\section*{Absence of buoyancy from the similarity flow above a rotating disc}

\subsection*{Premises}

A disc in the plane $z=0$ rotates at angular velocity $\omega$ about the $z$ axis, and gas flows toward it from the side $z>0$. The cylindrical coordinates $(r,\theta,z)$ are fixed in the laboratory. The gravitational acceleration is $-g\,\mathbf e_z$, so that $g>0$ for a disc facing upward and $g<0$ for a disc facing downward.

The gas is ideal and Newtonian, with molecular mass $m$ and no bulk viscosity. It carries a dilute precursor of mole fraction $X$, which neither affects the density nor reacts in the gas. The flow is steady and is treated in the low-Mach-number approximation: the pressure is $p_0+p$ with constant $p_0$ and $|p|\ll p_0$, and the density is evaluated at $p_0$. Viscous heating, compression work, absorption of radiation and thermal diffusion are omitted. The velocity $\mathbf u$, temperature $T$ and mole fraction $X$ then obey
\begin{equation}\label{eq:mass}
\nabla\cdot(\rho\mathbf u)=0,\qquad \rho=\frac{p_0m}{k_BT},
\end{equation}
\begin{equation}\label{eq:mom}
\rho\,\mathbf u\cdot\nabla\mathbf u=-\nabla p+\nabla\cdot\boldsymbol\tau-\rho g\,\mathbf e_z,
\end{equation}
\begin{equation}\label{eq:scalars}
\rho c_p\,\mathbf u\cdot\nabla T=\nabla\cdot(\lambda\nabla T),\qquad
\rho\,\mathbf u\cdot\nabla X=\nabla\cdot(\rho D\nabla X),
\end{equation}
with the viscous stress $\boldsymbol\tau=\mu[\nabla\mathbf u+(\nabla\mathbf u)^{\mathsf T}-\tfrac23(\nabla\cdot\mathbf u)\mathbf 1]$. At the given $p_0$, the viscosity $\mu$, specific heat $c_p$, thermal conductivity $\lambda$ and diffusivity $D$ are functions of $T$.

On the disc the gas moves with the surface, $T=T_d$ and $X=0$. Every precursor molecule that arrives adds one formula unit to a film with $N_s$ formula units per volume, so the growth rate is
\begin{equation}\label{eq:rate}
v=\frac{1}{mN_s}\left(\rho D\,\frac{\partial X}{\partial z}\right)_{z=0}.
\end{equation}
The gas enters with uniform velocity $-U\mathbf e_z$, temperature $T_\infty$ and mole fraction $X_\infty$, either through a plane $z=h$ or from infinity. No boundary condition is placed on $p$. The subscript $\infty$ marks inlet values, and
\begin{equation}\label{eq:defs}
\nu=\frac{\mu_\infty}{\rho_\infty},\qquad \delta=\sqrt{\frac{\nu}{\omega}},\qquad
\beta=\frac1{T_\infty},\qquad \Delta T=T_d-T_\infty,\qquad \varepsilon=\beta\,\Delta T .
\end{equation}

\subsection*{Result}

\begin{enumerate}
\item Above an infinite isothermal disc the equations admit the similarity form
\begin{equation}\label{eq:ansatz}
\mathbf u=rV(z)\,\mathbf e_r+rW(z)\,\mathbf e_\theta+w(z)\,\mathbf e_z,\qquad T=T(z),\qquad X=X(z).
\end{equation}
In such a flow the velocity, temperature and growth rate are independent of $g$, whatever the value of $\varepsilon$. Up to a constant, gravity changes the pressure by a function of height:
\begin{equation}\label{eq:shift}
p(r,z;g)=p(r,z;0)-g\int_0^z\rho(z')\,dz' .
\end{equation}
\item Gravity can be absorbed in the pressure if and only if the density has no horizontal gradient. A radial temperature gradient at a disc edge, at a side wall or above a non-isothermal disc therefore makes the flow depend on $g$.
\item With lengths scaled by $\delta$ and velocities by $\omega\delta$, gravity enters the equations through the single number
\begin{equation}\label{eq:B}
B=\frac{g\beta\,\Delta T}{\nu^{1/2}\omega^{3/2}}=\frac{\mathrm{Gr}}{\mathrm{Re}^{3/2}},\qquad
\mathrm{Gr}=\frac{g\beta\,\Delta T\,R^3}{\nu^2},\qquad \mathrm{Re}=\frac{\omega R^2}{\nu},
\end{equation}
where the Grashof and Reynolds numbers are formed with the disc radius $R$.
\end{enumerate}

Problems 1 and 2 prove the first two statements. Problems 3 to 5 obtain the growth rate and the buoyant pressure, Problems 6 and 7 treat horizontal gradients, and Problem 8 applies the results to GaAs growth in hydrogen.

\subsection*{Problem 1. The similarity equations}

Show that the form \eqref{eq:ansatz} reduces the field equations to ordinary differential equations, and that the pressure is
\begin{equation}\label{eq:pform}
p=\tfrac12\Lambda r^2+P(z)
\end{equation}
with a constant $\Lambda$.

\paragraph{Solution.}
Since $T$ depends on $z$ alone, so do $\rho$, $\mu$, $c_p$, $\lambda$ and $D$. Let a prime denote $d/dz$. The divergence of the velocity is $2V+w'$, and \eqref{eq:mass} becomes
\begin{equation}\label{eq:cont}
(\rho w)'+2\rho V=0 .
\end{equation}
The stress components are
\begin{equation}
\begin{gathered}
\tau_{rr}=\tau_{\theta\theta}=\tfrac23\mu(V-w'),\qquad \tau_{zz}=\tfrac43\mu(w'-V),\\
\tau_{rz}=\mu rV',\qquad \tau_{\theta z}=\mu rW',\qquad \tau_{r\theta}=0 .
\end{gathered}
\end{equation}
The stresses $\tau_{rr}$ and $\tau_{\theta\theta}$ are equal and independent of $r$, so they cancel in the radial component of $\nabla\cdot\boldsymbol\tau$. The shear stress $\tau_{rz}$ contributes $r^{-1}\partial_r(r\tau_{rz})=2\mu V'$ to the axial component. For an axisymmetric pressure the three components of \eqref{eq:mom} are
\begin{equation}\label{eq:rad}
\rho\,(wV'+V^2-W^2)=-\frac1r\frac{\partial p}{\partial r}+(\mu V')',
\end{equation}
\begin{equation}\label{eq:azi}
\rho\,(wW'+2VW)=(\mu W')',
\end{equation}
\begin{equation}\label{eq:axi}
\frac{\partial p}{\partial z}=-\rho ww'+2\mu V'+\tfrac43\left[\mu(w'-V)\right]'-\rho g .
\end{equation}
By \eqref{eq:rad}, $r^{-1}\partial p/\partial r$ is a function $\Lambda(z)$. The right side of \eqref{eq:axi} does not contain $r$, so the mixed derivative $\partial^2p/\partial r\,\partial z=r\Lambda'$ vanishes. Hence $\Lambda$ is constant, and integration over $r$ gives \eqref{eq:pform}. Finally, \eqref{eq:scalars} reduces to
\begin{equation}\label{eq:TX}
\rho c_p\,wT'=(\lambda T')',\qquad \rho\,wX'=(\rho DX')' .
\end{equation}

\subsection*{Problem 2. Gravity drops out}

(a) Show that the similarity flow and its growth rate are independent of $g$, and derive \eqref{eq:shift}. (b) For a reactor of any shape, show that the same fields $\mathbf u$ and $T$ solve the equations for two different values of $g$ if and only if the density has no horizontal gradient.

\paragraph{Solution.}
(a) Equations \eqref{eq:cont}, \eqref{eq:rad}, \eqref{eq:azi} and \eqref{eq:TX}, with $r^{-1}\partial p/\partial r=\Lambda$ and the density from \eqref{eq:mass}, form a system of ninth order for $V$, $W$, $w$, $T$ and $X$ with one unknown constant $\Lambda$. It has ten boundary conditions:
\begin{equation}\label{eq:bc}
\begin{aligned}
z=0:&\quad V=0,\quad W=\omega,\quad w=0,\quad T=T_d,\quad X=0,\\
z=h:&\quad V=0,\quad W=0,\quad w=-U,\quad T=T_\infty,\quad X=X_\infty .
\end{aligned}
\end{equation}
If the inlet lies at infinity, where $V$, $W$ and their derivatives vanish, \eqref{eq:rad} requires $\Lambda=0$, and $U$ takes the place of $\Lambda$ as the unknown constant.

Neither $g$ nor $P$ occurs in this boundary-value problem, so its set of solutions is the same for every $g$. The growth rate \eqref{eq:rate} is built from $T$ and $X$; it is therefore independent of $g$, and also of $r$. The remaining equation \eqref{eq:axi} determines $P(z)$ by a quadrature once the other fields are known. Its last term is the one that contains $g$, and its integral is \eqref{eq:shift}. No expansion in $\varepsilon$ has been made. The argument concerns steady flows of the form \eqref{eq:ansatz} and makes no statement about their stability.

(b) Let $\mathbf u$ and $T$ solve the equations for $g_1$ and for $g_2\ne g_1$, with pressures $p_1$ and $p_2$. The inertial and viscous terms are the same in both cases, and subtraction of the two momentum equations leaves
\begin{equation}
\nabla(p_1-p_2)=-(g_1-g_2)\,\rho\,\mathbf e_z .
\end{equation}
The curl of the left side vanishes, so $\nabla\rho\times\mathbf e_z=0$: the density has no horizontal gradient. Conversely, if a solution for $g_1$ has $\rho=\rho(z)$, adding $(g_1-g_2)\int_0^z\rho\,dz'$ to its pressure gives a solution for $g_2$ with the same $\mathbf u$ and $T$. Because $\rho\propto1/T$, a horizontal gradient of density is equivalent to one of temperature.

\subsection*{Problem 3. The growth rate of a model gas}

Assume a model gas with constant $c_p$, $\mu\propto T$, $\lambda\propto T$ and $D\propto T^2$. Its Prandtl number $\mathrm{Pr}=\mu c_p/\lambda$ and Schmidt number $\mathrm{Sc}=\mu/(\rho D)$ are then constant. For an inlet at infinity, show that
\begin{equation}\label{eq:growth}
v=\frac{n_\infty X_\infty}{N_s}\,\frac{\sqrt{\nu\omega}}{\mathrm{Sc}\,I(\mathrm{Sc})},\qquad n_\infty=\frac{p_0}{k_BT_\infty},
\end{equation}
where the function $I$ contains no parameter other than its argument.

\paragraph{Solution.}
The products $\rho\mu$, $\rho\lambda$ and $\rho^2D$ are constant in this gas. Introduce a density-weighted height and scaled fields by
\begin{equation}\label{eq:eta}
\begin{gathered}
\eta=\frac1\delta\int_0^z\frac{\rho}{\rho_\infty}\,dz',\qquad V=\omega F,\qquad W=\omega G,\qquad \rho w=\rho_\infty\sqrt{\nu\omega}\,H,\\
\Theta=\frac{T-T_\infty}{\Delta T},\qquad C=\frac{X}{X_\infty}.
\end{gathered}
\end{equation}
For any function $f$ the convective and diffusive operators become
\begin{equation}
\rho w\frac{df}{dz}=\rho\omega H\frac{df}{d\eta},\qquad
\frac{d}{dz}\left(\mu\frac{df}{dz}\right)=\rho\omega\frac{d^2f}{d\eta^2}.
\end{equation}
With $\Lambda=0$ every term of the similarity equations carries one factor $\rho$, which cancels. With primes now denoting $d/d\eta$, the flow obeys von K\'arm\'an's equations
\begin{equation}\label{eq:karman}
H'=-2F,\qquad F''=F^2-G^2+HF',\qquad G''=2FG+HG',
\end{equation}
with $F=H=0$ and $G=1$ at $\eta=0$, and $F,G\to0$ at infinity. The temperature and the precursor obey
\begin{equation}
\Theta''=\mathrm{Pr}\,H\Theta',\qquad C''=\mathrm{Sc}\,HC' ,
\end{equation}
where $\Theta$ falls from 1 to 0 and $C$ rises from 0 to 1. Define
\begin{equation}\label{eq:I}
K(\eta)=\int_0^\eta H\,d\eta',\qquad I(S)=\int_0^\infty e^{SK(\eta)}\,d\eta .
\end{equation}
One integration, normalised by the boundary values, gives
\begin{equation}\label{eq:slopes}
\Theta'=-\frac{e^{\mathrm{Pr}\,K}}{I(\mathrm{Pr})},\qquad C'=\frac{e^{\mathrm{Sc}\,K}}{I(\mathrm{Sc})} .
\end{equation}
On the disc $K=0$, so that
\begin{equation}
\rho D\,\frac{dX}{dz}=\frac{\rho^2D}{\rho_\infty\delta}\,\frac{X_\infty}{I(\mathrm{Sc})}
=\frac{\rho_\infty\sqrt{\nu\omega}\,X_\infty}{\mathrm{Sc}\,I(\mathrm{Sc})}.
\end{equation}
Insertion in \eqref{eq:rate}, with $\rho_\infty/m=n_\infty$, yields \eqref{eq:growth}. The function $H$ comes from \eqref{eq:karman}, which contains no parameter.

\subsection*{Problem 4. The axial flow}

Write $H(\infty)=-c$, so that the disc draws gas at the speed $U=c\sqrt{\nu\omega}$. Find $c$ and $K(\eta)$ from an expansion in powers of $s=e^{-c\eta}$.

\paragraph{Solution.}
Far from the disc the linearised equations are $F''=-cF'$ and $G''=-cG'$, whose decaying solutions are proportional to $s$. Put
\begin{equation}\label{eq:series}
F=c^2\sum_{n\ge1}a_ns^n,\qquad G=c^2\sum_{n\ge1}b_ns^n,\qquad
H=-c+2c\sum_{n\ge1}\frac{a_n}{n}s^n .
\end{equation}
These series satisfy $H'=-2F$ term by term. Comparing powers of $s$ in the other two equations of \eqref{eq:karman} gives, for $n\ge2$,
\begin{equation}
\begin{aligned}
n(n-1)\,a_n&=\sum_{k=1}^{n-1}\left[\left(3-\frac{2n}{k}\right)a_ka_{n-k}-b_kb_{n-k}\right],\\
n(n-1)\,b_n&=\sum_{k=1}^{n-1}\left(4-\frac{2n}{k}\right)a_kb_{n-k}.
\end{aligned}
\end{equation}
All coefficients thus follow from $a_1$ and $b_1$. On the disc $s=1$, and the three conditions there read
\begin{equation}\label{eq:wall}
\sum_na_n=0,\qquad 2\sum_n\frac{a_n}{n}=1,\qquad c^2\sum_nb_n=1 .
\end{equation}
The first two fix $a_1$ and $b_1$, and the third then gives $c$. Integration of $H$ gives
\begin{equation}\label{eq:K}
K=-c\eta+2\sum_{n\ge1}\frac{a_n}{n^2}\,(1-s^n).
\end{equation}

For the numerical values, each series is replaced by the binomially weighted mean of its partial sums of orders 4 to 8. This keeps the first four terms and multiplies the next four by $15/16$, $11/16$, $5/16$ and $1/16$. Newton's method applied to \eqref{eq:wall} then gives $a_1=1.18$, $b_1=1.54$ and $c=0.88$.

Integrating the momentum equations in \eqref{eq:karman} over $\eta$ and using $H'=-2F$ provides two checks,
\begin{equation}
F'(0)=\int_0^\infty(G^2-3F^2)\,d\eta,\qquad G'(0)=-4\int_0^\infty FG\,d\eta .
\end{equation}
The weighted sums satisfy both within one percent.

\subsection*{Problem 5. The pressure that absorbs the buoyancy}

In the flow of Problem 3, let $\Delta p_b$ be the weight per area of a column of inlet gas minus that of the heated column above the disc. Show that
\begin{equation}\label{eq:dpb}
\Delta p_b=M\,B\,\rho_\infty\nu\omega,\qquad
M=\frac1{I(\mathrm{Pr})}\int_0^\infty\eta\,e^{\mathrm{Pr}\,K}\,d\eta .
\end{equation}

\paragraph{Solution.}
The equation of state gives $\rho_\infty/\rho=1+\varepsilon\Theta$, and \eqref{eq:eta} gives $dz=\delta\,(1+\varepsilon\Theta)\,d\eta$. Hence $(\rho_\infty-\rho)\,dz=\rho_\infty\delta\,\varepsilon\Theta\,d\eta$ and
\begin{equation}
\Delta p_b=g\int_0^\infty(\rho_\infty-\rho)\,dz=\rho_\infty g\varepsilon\delta\int_0^\infty\Theta\,d\eta .
\end{equation}
Integration by parts turns the last integral into $-\int_0^\infty\eta\,\Theta'\,d\eta$, which equals $M$ by \eqref{eq:slopes}. Since $g\varepsilon\delta/(\nu\omega)=g\varepsilon/(\nu^{1/2}\omega^{3/2})=B$, equation \eqref{eq:dpb} follows.

By \eqref{eq:shift}, $\Delta p_b$ is the amount by which the lightness of the heated gas lowers the pressure on the disc at a fixed pressure far above it. The product $MB$ compares it with the dynamic pressure scale $\rho_\infty\nu\omega$ of the axial flow. The deficit is the same at every radius and exerts no radial force, whatever the value of $B$.

\subsection*{Problem 6. The buoyancy number of a finite reactor}

Let the model gas flow over a disc of radius $R$ in an axisymmetric reactor with walls. Show that $g$ enters the scaled equations through the number $B$ of \eqref{eq:B}, and find the curl of the buoyancy force.

\paragraph{Solution.}
Mark scaled quantities with a caret. Measure lengths in $\delta$, velocities in $\omega\delta=\sqrt{\nu\omega}$, density in $\rho_\infty$ and stress in $\rho_\infty\nu\omega$, and write
\begin{equation}
p=-\rho_\infty gz+\rho_\infty\nu\omega\,\hat p .
\end{equation}
The first term cancels the weight of gas at the inlet density and leaves the upward force density
\begin{equation}
(\rho_\infty-\rho)\,g=\rho_\infty g\varepsilon\,\hat\rho\,\Theta,\qquad \hat\rho=\frac1{1+\varepsilon\Theta}.
\end{equation}
The inertial, pressure and viscous terms of \eqref{eq:mom} all have the scale $\rho_\infty\omega^2\delta$. Division by it gives
\begin{equation}\label{eq:scaled}
\hat\rho\,\hat{\mathbf u}\cdot\hat\nabla\hat{\mathbf u}
=-\hat\nabla\hat p+\hat\nabla\cdot\hat{\boldsymbol\tau}+B\,\hat\rho\,\Theta\,\mathbf e_z,\qquad
B=\frac{g\varepsilon}{\omega^2\delta}=\frac{g\beta\,\Delta T}{\nu^{1/2}\omega^{3/2}} .
\end{equation}
The other equations contain $\varepsilon$, $\mathrm{Pr}$ and $\mathrm{Sc}$. The boundary conditions contain $R/\delta=\mathrm{Re}^{1/2}$, the scaled inflow speed, the shape of the reactor and the conditions on its walls. None of these involves $g$. From the definitions of $\mathrm{Gr}$ and $\mathrm{Re}$,
\begin{equation}
\frac{\mathrm{Gr}}{\mathrm{Re}^{3/2}}
=\frac{g\beta\,\Delta T\,R^3}{\nu^2}\,\frac{\nu^{3/2}}{\omega^{3/2}R^3}
=\frac{g\beta\,\Delta T\,\delta^3}{\nu^2}=B .
\end{equation}
The radius cancels, and $B$ is the Grashof number formed with the length $\delta$.

Taking the curl of \eqref{eq:scaled} removes the pressure. Since $d(\hat\rho\Theta)/d\Theta=\hat\rho^2$, the buoyancy term leaves, for an axisymmetric temperature field,
\begin{equation}\label{eq:curl}
\hat\nabla\times(B\hat\rho\,\Theta\,\mathbf e_z)=-B\,\hat\rho^2\,\frac{\partial\Theta}{\partial\hat r}\,\mathbf e_\theta .
\end{equation}
This source of vorticity is the product of $B\hat\rho^2$ and the scaled radial temperature gradient, and it vanishes in the similarity flow. Where $\Theta$ changes by an amount of order one within a radial distance $\delta$ at an edge or wall, it is of order $B\hat\rho^2$. The same change spread over the distance $R$ gives a source smaller by the factor $\mathrm{Re}^{-1/2}$.

\subsection*{Problem 7. Buoyancy without an edge}

Let an infinite disc have the temperature $T_\infty+\Delta T\,(1-\sigma r^2/R^2)$, where $\sigma$ is a nonzero constant and $R$ now serves as a reference length. Use the Boussinesq equations, which follow from $\varepsilon\to0$ at fixed $B$ and presuppose $|\varepsilon\Theta|\ll1$. With the inlet at infinity, show that the velocity keeps its similarity form, but that the radial equation gains a term proportional to $\sigma\,\mathrm{Gr}/\mathrm{Re}^{5/2}$.

\paragraph{Solution.}
In this limit the density and the transport coefficients are constant, and $\eta=\hat z$. Try
\begin{equation}
\hat{\mathbf u}=\hat rF\,\mathbf e_r+\hat rG\,\mathbf e_\theta+H\,\mathbf e_z,\qquad
\Theta=\Theta_0(\eta)-\frac{\sigma\hat r^2}{\mathrm{Re}}\,\Theta_2(\eta),
\end{equation}
with $\Theta_0=\Theta_2=1$ on the disc and both functions vanishing at infinity. The terms of order $\hat r^0$ and $\hat r^2$ in the energy equation give
\begin{equation}
\Theta_0''=\mathrm{Pr}\,H\Theta_0'+\frac{4\sigma}{\mathrm{Re}}\,\Theta_2,\qquad
\Theta_2''=\mathrm{Pr}\,(H\Theta_2'+2F\Theta_2),
\end{equation}
and no other power of $\hat r$ occurs. The axial component of \eqref{eq:scaled} is $\partial\hat p/\partial\eta=H''-HH'+B\Theta$. Far above the disc the pressure is independent of radius, so
\begin{equation}
\hat p=\hat P(\eta)+\frac{\sigma B}{\mathrm{Re}}\,\hat r^2\int_\eta^\infty\Theta_2\,d\eta' ,
\end{equation}
where $\hat P$ collects the terms without $\hat r$. The radial pressure gradient is proportional to $\hat r$, as is every other term of the radial equation, which becomes
\begin{equation}\label{eq:parab}
F''=F^2-G^2+HF'+\frac{2\sigma B}{\mathrm{Re}}\int_\eta^\infty\Theta_2\,d\eta',\qquad
\frac{B}{\mathrm{Re}}=\frac{\mathrm{Gr}}{\mathrm{Re}^{5/2}} .
\end{equation}
The equations for $G$ and $H$ keep the form \eqref{eq:karman}.

The integral cannot vanish identically, because $\Theta_2(0)=1$. For $g\ne0$ the solution of \eqref{eq:karman} therefore fails to satisfy \eqref{eq:parab}, and gravity alters the flow although there is neither an edge nor a wall. For $\sigma B>0$ the added force points toward the axis wherever the integral is positive. Setting $\sigma=0$ restores the isothermal disc and removes $g$ from the radial equation.

\subsection*{Problem 8. GaAs growth in hydrogen}

GaAs is grown in H$_2$ at $p_0=10$ kPa on a disc that faces upward and turns at $800$ rpm. Take $T_\infty=300$ K, $T_d=1000$ K, $m=2.016$ amu, $g=9.81$ m/s$^2$ and $R=0.1$ m. A gallium precursor with $X_\infty=10^{-4}$ limits the growth; the arsenic source is in excess but dilute. Describe the gas by the model of Problem 3, with the assumed parameters $\mu_\infty=9 \times 10^{-6}$ Pa\,s (independent of pressure), $\mathrm{Pr}=0.7$ and $\mathrm{Sc}=2$. Describe the film by an assumed density $N_s=2 \times 10^{22}$ cm$^{-3}$.

(a) Find the inflow speed and the growth rate of the ideal similarity flow with a distant inlet, and state how they change when the reactor is inverted. (b) Find $B$ and the buoyant pressure, and check the low-Mach-number premise. (c) Find the rotation rate, and separately the pressure, at which $B=1$.

\paragraph{Solution.}
All the values below belong to the model with these assumed parameters.

(a) The angular velocity is $\omega=83.8$ s$^{-1}$. The equation of state gives $\rho_\infty=0.00808$ kg/m$^3$, so that $\nu=11.1$ cm$^2$/s and $\delta=3.65$ mm. The disc draws gas at
\begin{equation}
U=c\sqrt{\nu\omega}=27\ \mathrm{cm/s}.
\end{equation}
Quadrature of \eqref{eq:I} with \eqref{eq:K} gives $I(\mathrm{Sc})=1.8$. With $n_\infty=2.41 \times 10^{18}$ cm$^{-3}$, equation \eqref{eq:growth} yields
\begin{equation}
v=1.0\ \mathrm{nm/s}
\end{equation}
at every radius. Inverting the reactor replaces $g$ by $-g$. By Problem 2 this leaves $U$, $v$ and the temperature profile unchanged, as does the removal of gravity.

(b) Here $\varepsilon=2.33$, $\mathrm{Re}=752$ and $\mathrm{Gr}=1.85 \times 10^{4}$, so that
\begin{equation}
B=\frac{\mathrm{Gr}}{\mathrm{Re}^{3/2}}=0.895.
\end{equation}
Equation \eqref{eq:dpb} gives $M=2.1$ and $\Delta p_b=0.0014$ Pa. This pressure is $1.9$ times the axial scale $\rho_\infty\nu\omega$. Its ratio to the dynamic pressure scale of the rim is
\begin{equation}
\frac{\Delta p_b}{\rho_\infty\omega^2R^2}=M\,\frac{\mathrm{Gr}}{\mathrm{Re}^{5/2}}=0.0025.
\end{equation}
Within a region of radius and height $R$, the dynamic and hydrostatic pressure scales relative to $p_0$ are $\rho_\infty\omega^2R^2/p_0=5.7 \times 10^{-5}$ and $\rho_\infty gR/p_0=7.9 \times 10^{-7}$. Both are much smaller than one, as the low-Mach-number premise requires.

(c) At fixed temperatures $\nu\propto1/p_0$, so \eqref{eq:B} gives $B\propto p_0^{1/2}\omega^{-3/2}$. At the given pressure, $B$ reaches one when the rotation rate is multiplied by $B^{2/3}$, that is, at $743$ rpm. At the given rotation rate it reaches one when the pressure is multiplied by $B^{-2}$, that is, at $12.5$ kPa.

At $800$ rpm and $10$ kPa the number $B$ in \eqref{eq:scaled} is thus of order one. According to \eqref{eq:curl}, a radial temperature gradient at an edge or wall generates vorticity with the coefficient $B\hat\rho^2$, which runs from $0.081$ at the disc temperature to $0.89$ at the inlet temperature. In the steady similarity flow above the infinite isothermal disc the buoyancy term is balanced by the pressure \eqref{eq:shift}, and the growth rate is $1.0$ nm/s for every value of $g$.

The rotation rate is varied in the plot at fixed $T_\infty=300$ K and $T_d=1000$ K, and the coefficient $B\hat\rho^2$ is shown at the inlet temperature, where it equals $B$, for three pressures, and at the disc temperature for $10$ kPa. All curves fall as $\omega^{-3/2}$; at $10$ kPa, $B$ crosses one at $743$ rpm, and a higher pressure moves the crossing to faster rotation. At the disc temperature the coefficient is smaller than $B$ by the factor $(1+\varepsilon)^2=11.1$ at every rotation rate.

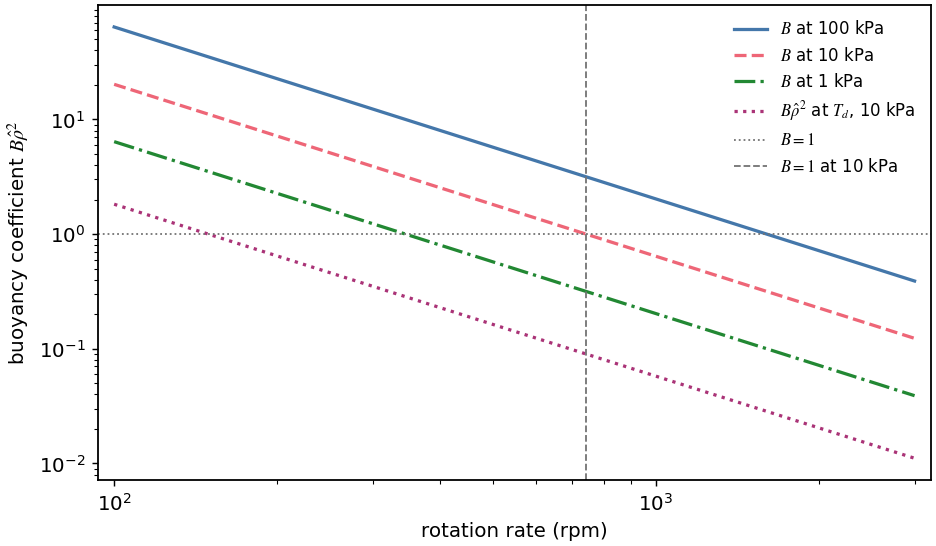

